Order and activation energy of silane decomposition in the Lindemann fall-off: comments beside the lines

THE RESULT

Silane diluted in hydrogen decomposes in the model by one channel, SiH₄ (+M) → SiH₂ + H₂ (+M), where M is any molecule of the gas. The rate per volume is r = k[SiH₄], with

k = k₀[M]k∞/(k₀[M] + k∞) and Pr = k₀[M]/k∞.

(a) At fixed temperature and fixed silane fraction, the order of r in the total concentration is
n = 1 + 1/(1 + Pr).

(b) At fixed [M] and fixed composition, the apparent activation energy of k is
Ea = (E₀ + Pr E∞)/(1 + Pr).

Comment 1, beside "order" and "activation energy".
Both words stand for local logarithmic slopes. Let x = [SiH₄]/[M] and u = 1/(RT). Then n = ∂ln r/∂ln[M] at fixed T and x, and each activation energy is E = −d ln k/du. Because du = −dT/(RT²), this is the same as E = RT² d ln k/dT. The definition does not require an Arrhenius law. For k₀ = A T^m exp(−Θ/T), for instance, it gives E₀ = RΘ + mRT, which depends on T when m ≠ 0.

Comment 2, beside "fixed silane fraction".
Let the collision partners add their contributions, so that k₀ = Σ xᵢk₀ᵢ with xᵢ the mole fraction of partner i. Compressing the gas at fixed composition multiplies [M] and leaves every xᵢ, and hence k₀, unchanged. Adding hydrogen at fixed [SiH₄] changes the xᵢ, and k₀ changes with them unless the k₀ᵢ are equal. Fixing the fraction therefore removes a derivative of k₀ that would otherwise enter the order.

Comment 3, beside "10 Torr and 1000 K".
The ideal-gas law gives [M] = p/(k_B T), with k_B the Boltzmann constant. At 10 Torr and 1000 K this is 9.66 × 10¹⁶ cm⁻³. The rate parameters at this temperature are assumed: k₀ = 5 × 10⁻¹⁶ cm³ s⁻¹, k∞ = 200 s⁻¹, E₀ = 210 kJ/mol and E∞ = 240 kJ/mol. They give k₀[M] = 48.3 s⁻¹ and Pr = 0.241. All numbers below that rest on these parameters belong to the model.

FIRST DERIVATION: TWO TIMES IN SERIES

Comment 4, beside "take the logarithm and differentiate".
The algebra shortens if the formula is inverted first:

1/k = (k₀[M] + k∞)/(k₀[M]k∞) = 1/(k₀[M]) + 1/k∞.

Write τ = 1/k, τ₀ = 1/(k₀[M]) and τ∞ = 1/k∞. Then τ = τ₀ + τ∞: the reciprocal rate constant is a sum of two times, one for each limit.

Comment 5, beside "the factor 1/(1 + Pr)".
This factor is the share of τ₀ in the total time. Call the share w:

w = τ₀/τ = k/(k₀[M]) = k∞/(k₀[M] + k∞) = 1/(1 + Pr).

The share of τ∞ is 1 − w = Pr/(1 + Pr).

Comment 6, beside "the slopes combine as a weighted mean".
For any small change of conditions dτ = dτ₀ + dτ∞. Divide by τ and write dτ₀ = τ₀ d ln τ₀, and likewise for τ∞:

d ln τ = w d ln τ₀ + (1 − w) d ln τ∞.

The logarithmic slope of a sum is the mean of the slopes of its terms, weighted by their shares. Both parts of the result follow from this one line.

Comment 7, beside "hence the order".
At fixed T and composition, τ₀ is proportional to 1/[M] and τ∞ does not depend on [M]. Therefore d ln τ₀/d ln[M] = −1 and d ln τ∞/d ln[M] = 0, so that d ln τ/d ln[M] = −w. Since k = 1/τ,

∂ln k/∂ln[M] = w = 1/(1 + Pr).

Comment 8, beside "the extra 1".
The slope just found is that of k, whereas the order asked for is that of r. At fixed fraction [SiH₄] = x[M], so r = kx[M] and

n = ∂ln k/∂ln[M] + 1 = 1 + 1/(1 + Pr).

The added 1 comes from the silane itself, whose concentration rises with the total. As Pr → 0 the order tends to 2, and as Pr → ∞ it tends to 1.

Comment 9, beside "hence the activation energy".
At fixed [M] and composition, −d ln τ₀/du = d ln k₀/du = −E₀ and −d ln τ∞/du = −E∞. In other words d ln τ₀/du = E₀ and d ln τ∞/du = E∞. The weighted mean gives d ln τ/du = wE₀ + (1 − w)E∞. Because Ea = −d ln k/du = d ln τ/du,

Ea = wE₀ + (1 − w)E∞ = (E₀ + Pr E∞)/(1 + Pr).

This completes the first derivation.

Comment 10, beside "but Pr depends on temperature too".
It does, and the dependence is already counted. To see this, write k = w k₀[M]. The factor k₀ contributes E₀. The factor w contributes −d ln w/du. From ln w = −ln(1 + Pr) follows d ln w = −(1 − w) d ln Pr, and at fixed [M] −d ln Pr/du = E₀ − E∞. The contribution of w is thus −(1 − w)(E₀ − E∞), and the sum is

E₀ − (1 − w)(E₀ − E∞) = wE₀ + (1 − w)E∞.

Leaving out the slope of w would give E₀ at every Pr.

Comment 11, beside "insert the numbers".
In the model w = 0.806, so the order is n = 1.81 and the activation energy at fixed [M] is Ea = 215.8 kJ/mol. With the same k₀ and k∞, other pressures at the same temperature give:

p = 1 Torr: n = 1.98, Ea = 210.7 kJ/mol
p = 10 Torr: n = 1.81, Ea = 215.8 kJ/mol
p = 100 Torr: n = 1.29, Ea = 231.2 kJ/mol

SECOND DERIVATION: A BALANCE OF FLUXES

Comment 12, beside "consider the mechanism".
This route does not start from the formula for k. It starts from three elementary steps, with A for SiH₄ and B for silane that carries enough energy to react:

A + M → B + M, flux J₁ = k₁[M][A]
B + M → A + M, flux J₋₁ = k₋₁[M][B]
B → SiH₂ + H₂, flux J₂ = k₂[B]

The rate of decomposition is r = J₂. In the steady state B is formed as fast as it is lost:

J₁ = J₋₁ + J₂.

Comment 13, beside "identify k₀ and k∞".
The two limits suffice. When J₋₁ is vanishingly small beside J₂, the balance gives r = J₁ = k₁[M][A], hence k₀ = k₁. When J₂ is vanishingly small beside J₋₁, the balance gives [B] = (k₁/k₋₁)[A], and r = k₂[B] yields k∞ = k₁k₂/k₋₁. With E₁, E₋₁ and E₂ for the slopes of the three constants, the energies are

E₀ = E₁ and E∞ = E₁ + E₂ − E₋₁.

Comment 14, beside "the fate of an energised molecule".
Let q = J₂/J₁ be the fraction of energised molecules that react. The fraction returned to A by collisions is 1 − q. Their ratio is

J₋₁/J₂ = k₋₁[M]/k₂ = k₀[M]/k∞ = Pr,

where the second equality uses k∞/k₀ = k₂/k₋₁. Hence (1 − q)/q = Pr and q = 1/(1 + Pr). In the model, 80.6 of every 100 energised molecules react.

Comment 15, beside "perturb the steady state".
Change the conditions slightly and let the gas reach its new steady state. The balance holds before and after, so dJ₁ = dJ₋₁ + dJ₂. Division by J₁ gives

d ln J₁ = (1 − q) d ln J₋₁ + q d ln J₂.

The unknown in this equation is d ln[B], which enters both terms on the right.

Comment 16, beside "hence the order", by fluxes.
Raise the total concentration at fixed T and x, with d ln[M] = ε. Then d ln[A] = ε as well. The fluxes respond by

d ln J₁ = 2ε, d ln J₋₁ = ε + d ln[B], d ln J₂ = d ln[B].

Insertion gives 2ε = (1 − q)ε + d ln[B], so d ln[B] = (1 + q)ε. Since k₂ is unchanged, d ln r = (1 + q)ε and

n = 1 + q = 1 + 1/(1 + Pr).

The 2 counts the two partners of the activating collision. The amount 1 − q is taken back because quenching collisions become more frequent too.

Comment 17, beside "hence the activation energy", by fluxes.
Now hold [M] and [A] and change the temperature, with s = −du. Each rate constant changes by d ln kᵢ = Eᵢs, so

d ln J₁ = E₁s, d ln J₋₁ = E₋₁s + d ln[B], d ln J₂ = E₂s + d ln[B].

The perturbed balance yields d ln[B] = [E₁ − (1 − q)E₋₁ − qE₂]s. Add E₂s to obtain the change of the rate:

d ln r = [E₁ + (1 − q)(E₂ − E₋₁)]s.

By comment 13, E₂ − E₋₁ = E∞ − E₀. Because [A] is fixed, d ln r = d ln k = Ea s, and

Ea = E₀ + (1 − q)(E∞ − E₀) = qE₀ + (1 − q)E∞ = (E₀ + Pr E∞)/(1 + Pr).

This completes the second derivation. The separate values of E₂ and E₋₁ have dropped out, and their difference alone remains.

Comment 18, beside "apply the steady state".
The size of the error can be derived. Hold [M] constant and let [A] and [B] both decay as exp(−λt). The rate equations become

(k₁[M] − λ)[A] = k₋₁[M][B] and k₁[M][A] = (k₋₁[M] + k₂ − λ)[B].

Eliminating the concentrations gives λ(S − λ) = k₁k₂[M] with S = k₁[M] + k₋₁[M] + k₂. The smaller root λ describes the slow decay. The steady state gives instead k = k₁k₂[M]/(k₋₁[M] + k₂), and the ratio is

k/λ = 1 + (k₁[M] − λ)/(k₋₁[M] + k₂).

With an assumed quenching constant k₋₁ = 2.5 × 10⁻¹⁰ cm³ s⁻¹, the relation k₂ = k∞k₋₁/k₀ gives k₂ = 1.00 × 10⁸ s⁻¹. The relative difference between k and λ is then 7.6 × 10⁻⁸.

CONSEQUENCES SHARED BY BOTH ROUTES

Comment 19, beside "order and energy are separate quantities".
They share one weight, w = q = n − 1. Elimination of Pr gives

Ea = E∞ + (n − 1)(E₀ − E∞).

At Pr = 1 the order is 3/2 and the activation energy is the mean of E₀ and E∞.

Comment 20, beside "at fixed [M]".
Heating at fixed pressure dilutes the gas, and the slope changes. From [M] = p/(k_B T) follows d ln[M]/du = 1/u = RT. The slope of k therefore loses wRT, and the slope of r at fixed x loses nRT:

E(k, fixed p) = Ea − RT/(1 + Pr)
E(r, fixed p and x) = Ea − nRT.

In the model these are 209.1 and 200.8 kJ/mol, against 215.8 kJ/mol at fixed [M].

The gap between the top and bottom curves narrows from nearly 2RT to nearly RT as the pressure rises, because it equals nRT. Plotted against p are Ea at fixed [M] and the two fixed-pressure slopes, all at T = 1000 K with k₀, k∞, E₀ and E∞ held at the values of comment 3. The middle curve, for k at fixed p, merges with the top one at high pressure, where k no longer depends on [M].

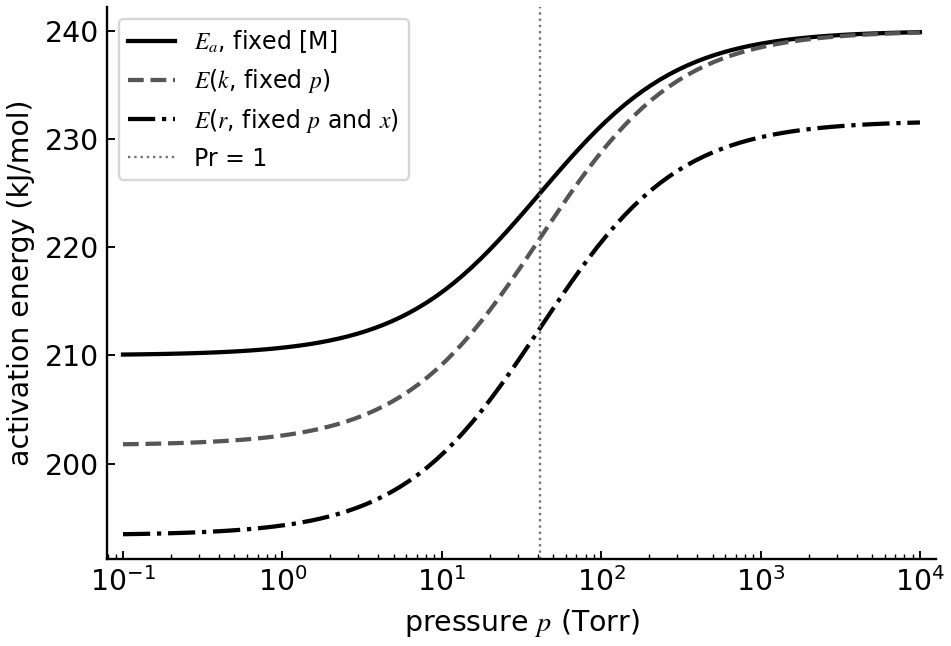

Comment 21, beside "read the order from two pressures".
Two pressures give a mean of n over ln[M]. Doubling [M] at fixed T and x multiplies r by 4(1 + Pr)/(1 + 2Pr), so the order read from the pair is

1 + ln[2(1 + Pr)/(1 + 2Pr)]/ln 2.

For a step from 10 to 20 Torr the model gives 1.74. This lies between the local orders 1.81 at the start and 1.67 at the end.

Comment 22, beside "draw a straight Arrhenius line".
Let E₀ and E∞ be constant. At fixed [M], dw/du = w(1 − w)(E₀ − E∞), and therefore

dEa/du = w(1 − w)(E₀ − E∞)².

For E₀ ≠ E∞ this is positive. Ea falls as the temperature rises, and the plot of ln k against 1/T is concave. A straight line through it has a slope that depends on the chosen temperature interval.

WHAT EACH ROUTE ASSUMES

The first route assumes the closed formula for k, with k₀ and k∞ independent of [M] at fixed composition and differentiable in T. It needs no mechanism, no steady state and no Arrhenius law. Its sensitive premise is the shape of the formula. Suppose that k carries a further factor F(Pr) that depends on temperature and concentration through Pr alone, and let φ = d ln F/d ln Pr. Then ln k gains ln F, and the results become

n = 1 + 1/(1 + Pr) + φ
Ea = (E₀ + Pr E∞)/(1 + Pr) + φ(E₀ − E∞).

The stated result is the case φ = 0.

The second route assumes the three elementary steps, a steady state of B, and constants k₁, k₋₁ and k₂ that do not depend on [M] at fixed composition. It does not assume the closed formula but delivers it: r = qJ₁ gives k = k₀[M]/(1 + Pr), which is the formula that the first route starts from. Its sensitive premise is that one k₂ and one k₋₁ serve all energised molecules. Take two kinds of B that do not interconvert, each with k₁[M] = k₋₁[M] = 1, and with k₂ = 1 and k₂ = 3 in the same unit. The reacting fractions are 1/2 and 3/4. The slope of k is their mean weighted by the two rates, (1/4 + 9/16)/(1/2 + 3/4) = 13/20. The limits of the summed rate give k₀[M] = 2 and k∞ = 4, hence Pr = 1/2 and 1/(1 + Pr) = 2/3. The two values differ, so the premise is needed.

Both routes assume that r counts this decomposition channel alone, without the reverse reaction of SiH₂ with H₂. For the order both hold T and x fixed, and for the activation energy of k both hold [M] and the composition fixed. The fixed-pressure forms also use the ideal-gas law.